# Heat from a pillar foot into a thick die

Dear colleague,

A disc of radius $a$ held at uniform temperature on an insulated half-space of conductivity $k$ has the spreading resistance $R=1/(4ka)$. The derivation below also gives the flux under the disc and a bound on the effect of a finite die thickness. It ends with numbers for a copper pillar on silicon.

## 1. Premises and conventions

The half-space occupies $z>0$, with $z$ pointing into the solid. The distance from the disc's axis is $r$, and $\theta(r,z)$ is the temperature rise above the temperature far away. The premises are these.

1. The state is steady, the solid holds no heat sources, and $k$ is uniform, isotropic and independent of temperature. Hence $\nabla^2\theta=0$ for $z>0$.
2. On the disc, $z=0$ and $r\le a$, the rise is $\theta=\theta_0$.
3. The rest of the surface is insulated: $\partial\theta/\partial z=0$ at $z=0$, $r>a$.
4. Far from the disc $\theta\to0$, and $\theta$ is continuous up to the surface, rim included.

The flux into the solid is $q(r)=-k\,\partial\theta/\partial z$ at $z=0$. The total heat flow is $Q=\int_0^a q\,2\pi r\,dr$, and the resistance is $R=\theta_0/Q$.

**These premises admit one solution.** Let $w$ be the difference of two solutions, and extend it to $z<0$ by $w(r,-z)=w(r,z)$. Since $\partial w/\partial z=0$ on the insulated surface, the reflection principle makes the extended $w$ harmonic everywhere off the disc. It is continuous, vanishes on the disc and tends to zero at infinity. By the maximum principle it is zero throughout. Any function that meets the four premises is therefore the solution.

## 2. Coordinates that fit the disc

Put

$$r=a\cosh u\cos v,\qquad z=a\sinh u\sin v,\qquad u\ge0,\quad 0\le v\le\pi/2 .$$

The disc is $u=0$, where $z=0$ and $r=a\cos v\le a$. The insulated surface is $v=0$, where $z=0$ and $r=a\cosh u\ge a$. Both boundaries are thus coordinate surfaces.

With $s=\sinh u$, elimination of $v$ gives

$$\frac{r^2}{1+s^2}+\frac{z^2}{s^2}=a^2 .$$

For $z>0$ the left side falls steadily from infinity to zero as $s$ grows, so each point has one value of $s$. Multiplying out yields a quadratic equation for $s^2$, whose positive root is

$$s^2=\frac{r^2+z^2-a^2+\sqrt{(r^2+z^2-a^2)^2+4a^2z^2}}{2a^2}.$$

For $z>0$ the quantity under the root is positive, so $s$ is a smooth function of position, on the axis too. It tends to zero at the rim and to infinity far away.

Since $r+iz=a\cosh(u+iv)$, the map from $(u,v)$ to $(r,z)$ is conformal. The two coordinates are orthogonal and share the scale factor

$$h=a\,|\sinh(u+iv)|=a\sqrt{\sinh^2u+\sin^2v}.$$

The scale factor for rotation about the axis is $r$. For a field without dependence on the azimuth, the Laplacian in orthogonal coordinates becomes

$$\nabla^2\theta=\frac{1}{h^2r}\left[\frac{\partial}{\partial u}\left(r\frac{\partial\theta}{\partial u}\right)+\frac{\partial}{\partial v}\left(r\frac{\partial\theta}{\partial v}\right)\right].$$

## 3. The temperature field

The disc is a surface of constant $u$, so try a field that depends on $u$ alone. The second term in the bracket vanishes. In the first, $r=a\cosh u\cos v$, and the factor $a\cos v$ comes out of the derivative. Laplace's equation reduces to

$$\frac{d}{du}\left(\cosh u\,\frac{d\theta}{du}\right)=0,\qquad\text{so}\qquad \frac{d\theta}{du}=-\frac{C}{\cosh u}.$$

The derivative of $\arctan(\sinh u)$ is $\cosh u/(1+\sinh^2u)=1/\cosh u$. With $\theta=\theta_0$ at $u=0$, integration gives

$$\theta=\theta_0-C\arctan(\sinh u).$$

As $u\to\infty$ the arctangent tends to $\pi/2$. The condition $\theta\to0$ fixes $C=2\theta_0/\pi$, and

$$\theta=\theta_0\left(1-\frac{2}{\pi}\arctan s\right).$$

The insulated surface remains to be checked. At $v=0$, $u>0$ a small step $dv$ leaves $r$ unchanged to first order and raises $z$ by $a\sinh u\,dv$. Hence

$$\frac{\partial\theta}{\partial z}=\frac{1}{a\sinh u}\frac{\partial\theta}{\partial v}=0 .$$

All four premises hold, so by Section 1 this is the solution. On the axis $s=z/a$, and the rise has dropped to $\theta_0/2$ at the depth $z=a$.

## 4. Flux and resistance

At the disc, $u=0$, a small step $du$ leaves $r$ unchanged to first order and raises $z$ by $a\sin v\,du$. There $d\theta/du=-C$, and $r=a\cos v$ gives $a\sin v=\sqrt{a^2-r^2}$. Therefore

$$q(r)=\frac{kC}{a\sin v}=\frac{2k\theta_0}{\pi\sqrt{a^2-r^2}},\qquad r<a .$$

The flux diverges at the rim, but its integral is finite:

$$Q=4k\theta_0\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=4k\theta_0\Big[-\sqrt{a^2-r^2}\Big]_0^a=4ka\,\theta_0 .$$

Division gives the resistance, and substitution of $\theta_0=Q/(4ka)$ gives the flux in terms of the heat flow:

$$\boxed{R=\frac{1}{4ka},\qquad q(r)=\frac{Q}{2\pi a\sqrt{a^2-r^2}}}$$

The heat that enters within radius $r$ follows from the same integral with upper limit $r$:

$$\frac{Q(r)}{Q}=1-\sqrt{1-\frac{r^2}{a^2}} .$$

Half the heat enters outside $r=\sqrt3\,a/2$. At that radius $\sqrt{a^2-r^2}=a/2$, and the local flux equals the mean flux $Q/(\pi a^2)$. At the centre the flux is half the mean.

## 5. A second route by superposition

The flux can be tested without the special coordinates. A point source on the insulated surface that delivers heat $dQ$ produces the rise $dQ/(2\pi kd)$ at distance $d$. This field is harmonic, has no normal gradient on the surface away from the source, and carries $dQ$ through every hemisphere about it.

Let $P$ be a point inside the disc's rim. Use polar coordinates $(l,\psi)$ about $P$ on the surface. The area element is $l\,dl\,d\psi$, and its factor $l$ cancels the distance in the denominator:

$$\theta(P)=\frac{1}{2\pi k}\int_0^{2\pi}d\psi\int_0^{L(\psi)}q\,dl ,$$

where $L(\psi)$ is the distance from $P$ to the rim. The directions $\psi$ and $\psi+\pi$ together make a full chord through $P$. Let $b$ be the half-length of the chord, $m$ its distance from the disc's centre and $t$ the position along it, measured from its midpoint. Then $a^2=m^2+b^2$ and $r^2=m^2+t^2$, so $a^2-r^2=b^2-t^2$. Each chord contributes

$$\frac{Q}{2\pi a}\int_{-b}^{b}\frac{dt}{\sqrt{b^2-t^2}}=\frac{Q}{2\pi a}\,\pi=\frac{Q}{2a},$$

whatever its length. The chords cover an angular range $\pi$, and

$$\theta(P)=\frac{1}{2\pi k}\cdot\pi\cdot\frac{Q}{2a}=\frac{Q}{4ka}.$$

The result does not depend on $P$. The flux of Section 4 thus produces a uniform temperature and the same resistance.

## 6. How thick is thick?

Replace the half-space by a plate of thickness $H$ and unlimited width. Its base is held at zero rise, and its top carries the same conditions as before. Call its temperature rise $\theta_H$, with $\theta_H\to0$ far to the side, and its resistance $R_H=\theta_0/Q_H$.

First compare $\theta_H$ with the half-space field $\theta$. They agree on the disc, and $\theta\ge0=\theta_H$ on the base. After even reflection in $z=0$, the maximum principle gives $\theta_H\le\theta$ throughout the plate.

Next find the largest value of $\theta$ on the plane $z=H$. In the equation for $s$ in Section 2 the left side rises with $r$ and falls with $s$. At fixed depth $s$ therefore grows with $r$, and $\theta$ is largest on the axis, where $s=H/a$. This largest value is $\mu\theta_0$ with

$$\mu=1-\frac2\pi\arctan\frac Ha=\frac2\pi\arctan\frac aH .$$

The function

$$\chi=\frac{\theta-\mu\theta_0}{1-\mu}$$

is harmonic, equals $\theta_0$ on the disc and satisfies the insulation condition. On the base $\chi\le0$, and far to the side it tends to a negative value. The maximum principle gives $\chi\le\theta_H$. Together,

$$\chi\le\theta_H\le\theta .$$

All three functions equal $\theta_0$ on the disc. The one that is lower just beneath the disc has the larger downward flux, or an equal one. The flux of $\chi$ is that of $\theta$ divided by $1-\mu$. Integration over the disc gives $Q\le Q_H\le Q/(1-\mu)$, and hence

$$(1-\mu)\,\frac{1}{4ka}\;\le\;R_H\;\le\;\frac{1}{4ka}.$$

The half-space value is an upper bound for the plate, and $\mu$ limits the relative difference.

## 7. A copper pillar on silicon

Take a copper pillar with a circular foot of radius $a=$ 25 µm on a silicon die of thickness $H=$ 775 µm. The pillar delivers $Q=$ 0.05 W. The model takes the foot as isothermal and in perfect thermal contact with the silicon, the surrounding surface as insulated, and the die as the wide plate of Section 6. The conductivity of silicon is $k=$ 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated).

| Quantity | Formula | Value |
|---|---|---|
| Half-space resistance | $1/(4ka)$ | 76.9 K/W |
| Temperature rise of the foot | $Q/(4ka)$ | 3.85 K |
| Mean flux | $Q/(\pi a^2)$ | 2.55 × 10⁷ W/m² |
| Flux at the centre | $Q/(2\pi a^2)$ | 1.27 × 10⁷ W/m² |
| Thickness bound | $\mu$ | 2.05 % |

The resistance of the model die lies between 75.3 and 76.9 K/W. At the given heat flow, the foot is between 3.77 and 3.85 K warmer than the base of the die.

The comparison of fields in Section 6 confines $R_H$ between two bounds, plotted here in units of the half-space resistance $1/(4ka)$ against $H/a$; in these units they depend on no other parameter. The lower bound rises towards the upper one as the plate thickens. The vertical line marks the die of this section, at $H/a=$ 31, where the gap is already narrow.

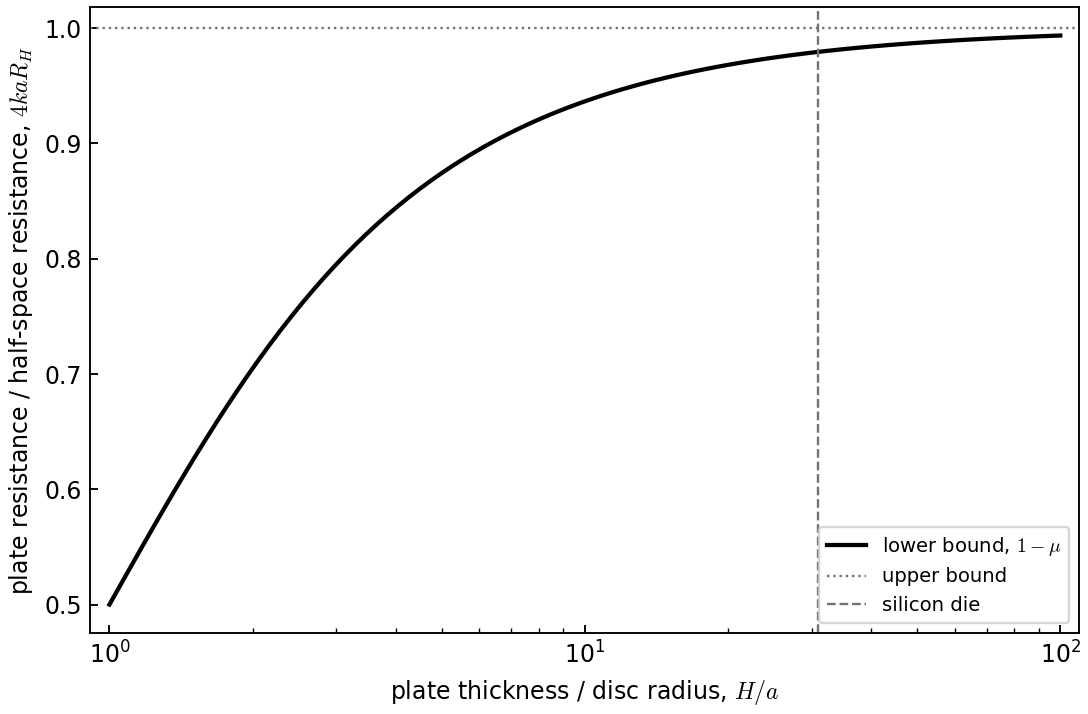

